# Appendix: Largest waviness closed by anodic electrostatic pressure

## A.1 Model and result

A glass half-space faces a silicon half-space. The coordinate $x$ runs along the interface, $z\ge 0$ is the depth into either solid, and SI units are used. With no voltage applied, the surfaces touch along their crests and leave the gap

$$h(x)=A(1-\cos kx),\qquad k=\frac{2\pi}{\lambda}. \tag{A1}$$

Here $A$ is the amplitude of the relative waviness, so the peak-to-valley height $H$ is twice $A$. Under voltage the gap becomes $g(x)\ge0$, with the same period, and full closure means $g=0$ everywhere. Angle brackets denote the mean over a period, and $f_n$ is the Fourier coefficient of a function $f$ at wavenumber $k_n=nk$.

Both solids are linear, isotropic and in plane strain. Their Young's moduli $E_j$ and Poisson ratios $\nu_j$ ($j=1$ for glass, $j=2$ for silicon) define

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$

The interface is frictionless and has no adhesion apart from the electrostatic attraction. No external load acts.

The glass has relative permittivity $\varepsilon_r$ and contains mobile Li$^+$ ions of number density $N$ on an immobile background of charge density $-eN$, with $e$ the elementary charge. The silicon is a conductor held at a potential $V>0$ above the neutral interior of the glass. The ions withdraw completely from a surface layer of local width $\ell$, and each position $x$ is treated as a planar capacitor with a vacuum gap $g(x)$.

Both routes below show that full closure requires

$$A\le A_{\max}=\frac{\varepsilon_r eNV\lambda}{\pi E^*}. \tag{A2}$$

The condition also becomes sufficient in the limit $H\ll g_0$, where

$$g_0=\frac{x_d}{\varepsilon_r},\qquad x_d=\sqrt{\frac{2\varepsilon_0\varepsilon_rV}{eN}}, \tag{A3}$$

and $x_d$ is the depletion width at contact.

## A.2 First route: balance of tractions

### Electrostatic traction

By Gauss's law the field in the depleted layer is $eN(\ell-z)/(\varepsilon_0\varepsilon_r)$, falling to zero at the edge of the neutral glass. The silicon carries the opposite charge, $\sigma=eN\ell$ per unit area, and the field in the gap is $\sigma/\varepsilon_0$. Integrating the field across gap and layer gives

$$V=\frac{\sigma g}{\varepsilon_0}+\frac{\sigma^2}{2\varepsilon_0\varepsilon_r eN}. \tag{A4}$$

At $g=0$ the charge is $\sigma_0=\sqrt{2\varepsilon_0\varepsilon_reNV}=eNx_d$. With $s=\sigma/\sigma_0$ and $\gamma=g/g_0$, Eq. (A4) becomes

$$s^2+2\gamma s=1,\qquad s=\sqrt{1+\gamma^2}-\gamma. \tag{A5}$$

The field vanishes inside the silicon and in the neutral glass, so the Maxwell stress in the gap gives the whole force on each body. It is an attraction of magnitude

$$p(g)=\frac{\sigma^2}{2\varepsilon_0}=p_0s^2,\qquad p_0=\varepsilon_reNV. \tag{A6}$$

The attraction decreases monotonically with $g$ from its contact limit $p_0$.

### Elastic response

Let a compressive traction $Q\cos kx$ act on one half-space. The Airy stress function

$$\chi=\frac{Q}{k^2}(1+kz)e^{-kz}\cos kx$$

is biharmonic and decays with depth. With tension counted positive, its stresses are

$$\begin{aligned}
\tau_{zz}&=\partial_x^2\chi=-Q(1+kz)e^{-kz}\cos kx,\\
\tau_{xx}&=\partial_z^2\chi=-Q(1-kz)e^{-kz}\cos kx,\\
\tau_{xz}&=-\partial_x\partial_z\chi=-Qkz\,e^{-kz}\sin kx.
\end{aligned}$$

At $z=0$ they reproduce the applied traction with zero shear. Hooke's law in plane strain gives the strain $u_{zz}=[(1-\nu_j^2)\tau_{zz}-\nu_j(1+\nu_j)\tau_{xx}]/E_j$. The depth integral of $\tau_{xx}$ vanishes, and that of $\tau_{zz}$ is $-(2Q/k)\cos kx$. The surface therefore moves into the solid by

$$-\int_0^\infty u_{zz}\,dz=\frac{2(1-\nu_j^2)}{E_jk}\,Q\cos kx.$$

Let $w=g-h$ be the sum of the two inward displacements, including a constant for the rigid approach. The net compressive traction on each solid is $q=p_c-p(g)$, where $p_c$ is the mechanical contact pressure. Adding the two compliances and superposing modes gives

$$q=\mathcal Lw,\qquad (\mathcal Lw)_n=\tfrac12E^*|k_n|\,w_n. \tag{A7}$$

The $n=0$ component states that $\langle q\rangle=0$, which is the absence of external load. Contact without adhesion requires $p_c\ge0$ everywhere and $p_c=0$ wherever $g>0$.

### The closed state

For $g=0$ we have $w=-h$ and a uniform attraction $p_0$. Equation (A7) then gives

$$p_c(x)=p_0+p^*\cos kx,\qquad p^*=\tfrac12E^*kA=\frac{\pi E^*A}{\lambda}. \tag{A8}$$

The contact pressure is smallest in the troughs, where it equals $p_0-p^*$. A closed equilibrium thus exists for $p^*\le p_0$ and does not exist for $p^*>p_0$. Inserting Eq. (A6) gives Eq. (A2).

### Exclusion of partly open states

To find when the closed state is the sole equilibrium, extend a periodic function $f$ into $z>0$ as the bounded harmonic function $\sum_nf_n\exp(ik_nx-|k_n|z)$. Then $\mathcal Lf$ is $-E^*/2$ times the $z$ derivative of this extension at the surface. By the maximum principle and Hopf's boundary lemma, $\mathcal Lf>0$ at the global maximum of a nonconstant $f$ that is smooth near that point. For constant $f$, $\mathcal Lf=0$.

Suppose first that $w$ has a positive maximum. There $g=h+w>0$, so $\mathcal Lw=-p(g)<0$, which contradicts this property. Hence $w\le0$, and every equilibrium obeys $g\le h\le H$.

Suppose next that an equilibrium has a largest gap $g_m>0$. The gap cannot be constant, since $q=-p(g_m)$ would then have a nonzero mean. At the maximum of $g$,

$$0<\mathcal Lg=\mathcal Lh+q=-p^*\cos kx-p(g_m)\le p^*-p(H).$$

No partly open equilibrium exists, therefore, when $p^*\le p(H)$. Since $p^*$ rises with $A$ and $p(H)$ falls, this condition reads $A\le A_s$, where $A_s$ is the amplitude giving equality. Put $a=A_s/A_{\max}$ and $\beta=(2/g_0)A_{\max}$. Equality means $s^2=a$ at $\gamma=\beta a$, and Eq. (A5) becomes

$$a+2\beta a^{3/2}=1,\qquad\text{so that}\qquad 1-2\beta<a<1. \tag{A9}$$

The sufficient bound $A_s$ tends to the necessary bound $A_{\max}$ as $\beta\to0$.

## A.3 Second route: minimum of the energy

### Electrical energy

Treat the charge $\sigma$ as a variational parameter. The electric displacement $D$ equals $\sigma$ in the gap and falls linearly to zero over the depth $\sigma/(eN)$ in the glass. The energy density is $D^2/(2\varepsilon_0)$ in the gap and $D^2/(2\varepsilon_0\varepsilon_r)$ in the glass. Integrating it and subtracting the work $\sigma V$ of the source gives the potential per unit area at fixed voltage,

$$\Phi(g)=\min_{\sigma\ge0}\left[\frac{\sigma^3}{6\varepsilon_0\varepsilon_reN}+\frac{\sigma^2g}{2\varepsilon_0}-\sigma V\right].$$

Substitute $\sigma=eNx_ds$ and $g=g_0\gamma$, with the lengths of Eq. (A3). All three terms acquire the factor $eNx_dV=p_0g_0$, where $p_0$ now abbreviates $\varepsilon_reNV$:

$$\Phi(g)=p_0g_0\min_{s\ge0}\left[\tfrac13s^3+\gamma s^2-s\right]. \tag{A10}$$

The bracket is convex for $s\ge 0$, and its minimum lies at $s^2=1-2\gamma s$. This gives $0<s\le1$ and hence $1-2\gamma\le s^2\le1$. Because the bracket is stationary in $s$, its total derivative with respect to $\gamma$ is $s^2$, so $d\Phi/dg=p_0s^2$. Integrating the two bounds from zero gap yields

$$\Phi(g)-\Phi(0)=p_0g-R(g),\qquad 0\le R(g)\le\frac{p_0g^2}{g_0}. \tag{A11}$$

### Elastic energy

Prescribe the normal surface displacement $b_j\cos kx$ on one solid and omit the index on its elastic constants. With shear modulus $\mu=E/[2(1+\nu)]$ and strains $u_{xx}$, $u_{zz}$, $u_{xz}$, the energy density is

$$W=\mu\left[u_{xx}^2+u_{zz}^2+2u_{xz}^2+\frac{\nu}{1-2\nu}(u_{xx}+u_{zz})^2\right].$$

It is positive definite for $\mu>0$ and $-1<\nu<1/2$, so the stationary displacement field $\mathbf u$ minimises the energy. The Euler–Lagrange equation is $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$. The tangential surface displacement is free, which imposes $u_{xz}=0$ at $z=0$. With $\zeta=kz$ and $C=kb_j/[2(1-\nu)]$, the decaying solution is

$$u_x=\frac Ck(\zeta-1+2\nu)e^{-\zeta}\sin kx,\qquad u_z=\frac Ck(\zeta+2-2\nu)e^{-\zeta}\cos kx.$$

Its strains are

$$\begin{aligned}
u_{xx}&=C(\zeta-1+2\nu)e^{-\zeta}\cos kx,\\
u_{zz}&=-C(\zeta+1-2\nu)e^{-\zeta}\cos kx,\\
u_{xz}&=-C\zeta e^{-\zeta}\sin kx.
\end{aligned}$$

Averaging over a period gives $\langle W\rangle=\mu C^2(2\zeta^2+1-2\nu)e^{-2\zeta}$, and therefore

$$\int_0^\infty\langle W\rangle\,dz=\frac{\mu C^2(1-\nu)}{k}=\frac{Ekb_j^2}{8(1-\nu^2)}.$$

For a fixed total $b=b_1+b_2$, the sum of the two energies is least when each $b_j$ is proportional to $(1-\nu_j^2)/E_j$. The minimum is $E^*kb^2/8$. Different Fourier modes contribute additively, so the total energy per unit area for a gap profile $g$ is

$$U[g]=\frac{E^*}{4}\sum_n|k_n|\,|g_n-h_n|^2+\langle\Phi(g)\rangle. \tag{A12}$$

### Stability of the closed state

The nonzero coefficients of $h$ with $n\ne0$ are $h_{\pm1}=-A/2$. The cross term in Eq. (A12) is thus $\tfrac12E^*kA\langle g\cos kx\rangle$. Writing $p^*=\pi E^*A/\lambda$ and using Eq. (A11), we obtain

$$U[g]-U[0]=\langle(p_0+p^*\cos kx)\,g\rangle+\frac{E^*}{4}\sum_n|k_n|\,|g_n|^2-\langle R(g)\rangle. \tag{A13}$$

If $p^*>p_0$, the factor $p_0+p^*\cos kx$ is negative on an interval around each trough. Choose $g=t\varphi(x)$ with $t>0$, where $\varphi\ge0$ is a smooth bump confined to that interval. The first term of Eq. (A13) is negative and linear in $t$, while the others are of order $t^2$. A small opening lowers the energy, and the closed state is unstable.

If $p^*<p_0$, dropping the non-negative sum and using the upper bound on $R$ gives

$$U[g]-U[0]\ge p_0\left\langle g\left(1-\frac{p^*}{p_0}-\frac{g}{g_0}\right)\right\rangle. \tag{A14}$$

Every nonzero opening whose height stays below $g_0(1-p^*/p_0)$ raises the energy, so the closed state is a strict local minimum. Stability is lost at $p^*=p_0$, which again gives Eq. (A2).

Since $p^*/p_0=A/A_{\max}$, Eq. (A14) covers all profiles with $g\le H$ when $H<g_0(1-A/A_{\max})$. With $\beta=(2/g_0)A_{\max}$, the closed state has the lowest energy of all these profiles for

$$A<A_e=\frac{A_{\max}}{1+\beta}. \tag{A15}$$

This bound also tends to $A_{\max}$ as $\beta\to0$.

## A.4 What each route assumes

**Premises common to both routes.**

1. The solids are homogeneous, isotropic, linearly elastic half-spaces in plane strain. The waviness is a single sinusoid with slope $kA\ll1$, and the deformation shares its period.
2. Friction, non-electrostatic adhesion, external load and thermal stress are absent.
3. The depleted layer has a sharp edge and a uniform immobile charge. The permittivity is independent of field and strain, and the ions have settled to the state belonging to the local gap.
4. The silicon and the neutral glass are equipotentials. The voltage $V$ drops entirely across the gap and the depleted layer, and no charge crosses the gap.
5. The layer is thin, $kx_d\ll1$. The electrostatics is taken as locally planar, and the electric force within the layer is assigned to the surface.
6. Contact is the limit $g\to0^+$ of a vacuum gap.

**The first route** takes the Maxwell stress as the force and imposes pointwise equilibrium with a non-negative contact pressure. Its exclusion of open states assumes a continuous gap that is smooth where it is open. It uses no stability criterion. It establishes that the closed equilibrium exists for $A\le A_{\max}$ and is the sole equilibrium for $A\le A_s$.

**The second route** assumes that the source holds $V$ fixed while charge redistributes reversibly, and that the field, source and elastic terms make up the whole energy. It takes a stable state to be a local minimum among non-negative gap profiles of finite elastic energy. It uses neither the Maxwell stress nor a contact pressure. It establishes stability for $A<A_{\max}$ and instability for $A>A_{\max}$.

Neither route needs $H\ll g_0$ to obtain Eq. (A2), because the closed state has zero gap everywhere. That premise enters when the bound is read as sufficient, through Eqs. (A9) and (A15). At $A=A_{\max}$ it requires the smallness of

$$\beta=\frac{\lambda}{\pi E^*}\sqrt{\frac{2(\varepsilon_reN)^3V}{\varepsilon_0}}. \tag{A16}$$

## A.5 Values for a model lithium-bearing glass on silicon

Take a wavelength of 50 µm and a voltage of 300 V. The model glass has an assumed relative permittivity of 6, an assumed Young's modulus of 70 GPa and an assumed Poisson ratio of 0.2. Three assumed values of $N$ head the table.

For silicon, the compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The model replaces the crystal by an isotropic solid with bulk modulus $\kappa=(C_{11}+2C_{12})/3$ and Voigt shear modulus $\mu=(C_{11}-C_{12}+3C_{44})/5$. Then $E_2=9\kappa\mu/(3\kappa+\mu)$ is 166 GPa, $\nu_2=1/2-E_2/(6\kappa)$ is 0.218, and $E^*$ is 51.4 GPa. All entries below are results of this model.

| Assumed $N$ (cm$^{-3}$) | 10¹⁷ | 3 × 10¹⁷ | 10¹⁸ |
|---|---|---|---|
| $x_d$ (µm) | 1.41 | 0.814 | 0.446 |
| $g_0$ (nm) | 235 | 136 | 74.3 |
| $p_0$ (MPa) | 28.8 | 86.5 | 288 |
| $A_{\max}$ (nm) | 8.93 | 26.8 | 89.3 |
| $\beta$ | 0.0760 | 0.395 | 2.40 |
| $A_s$ (nm) | 7.82 | 16.5 | 25.2 |
| $A_e$ (nm) | 8.30 | 19.2 | 26.2 |
| $kx_d$ | 0.177 | 0.102 | 0.0561 |
| $kA_{\max}$ | 0.00112 | 0.00337 | 0.0112 |

At the lowest density, the closed state is the sole equilibrium up to an amplitude of 7.82 nm and ceases to exist above 8.93 nm. The two bounds differ by 12 percent of $A_{\max}$. At fixed voltage and wavelength, $A_{\max}$ grows as $N$ and $\beta$ grows as $N^{3/2}$, so the ratio $A_s/A_{\max}$ falls with increasing density. At the highest density $\beta$ exceeds one: the closed state is stable below 89.3 nm, while Eq. (A9) excludes partly open equilibria up to 25.2 nm.

Reading the necessary bound (A2) as sufficient rests on Eqs. (A9) and (A15), and the figure compares the three amplitudes as functions of $N$ for $\lambda$ = 50 µm, $V$ = 300 V, $\varepsilon_r$ = 6 and $E^*$ = 51.4 GPa. At low density $A_s$ and $A_e$ lie close to $A_{\max}$, but beyond $\beta=1$, reached at $N$ = 5.6 × 10¹⁷ cm$^{-3}$, $A_s$ levels off and $A_e$ passes through a maximum while $A_{\max}$ keeps growing as $N$. In the widening range between $A_s$ and $A_{\max}$ the closed state is stable, but Eq. (A9) does not exclude partly open equilibria.

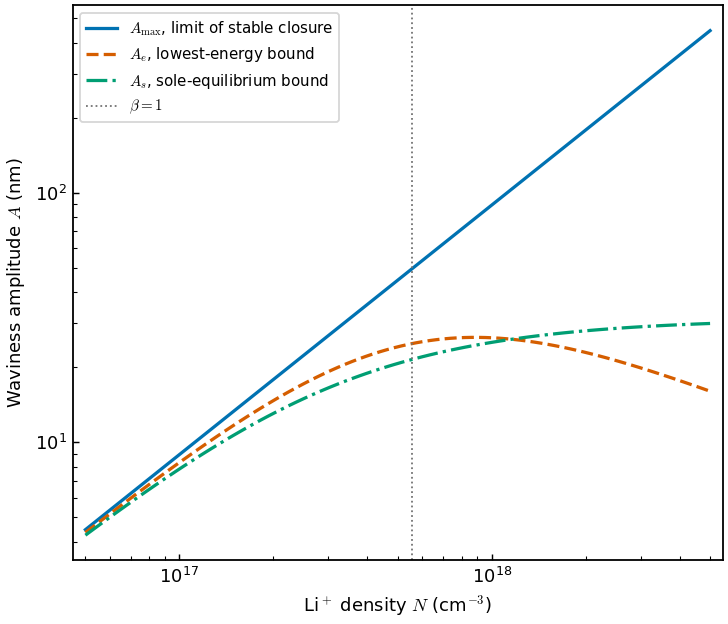

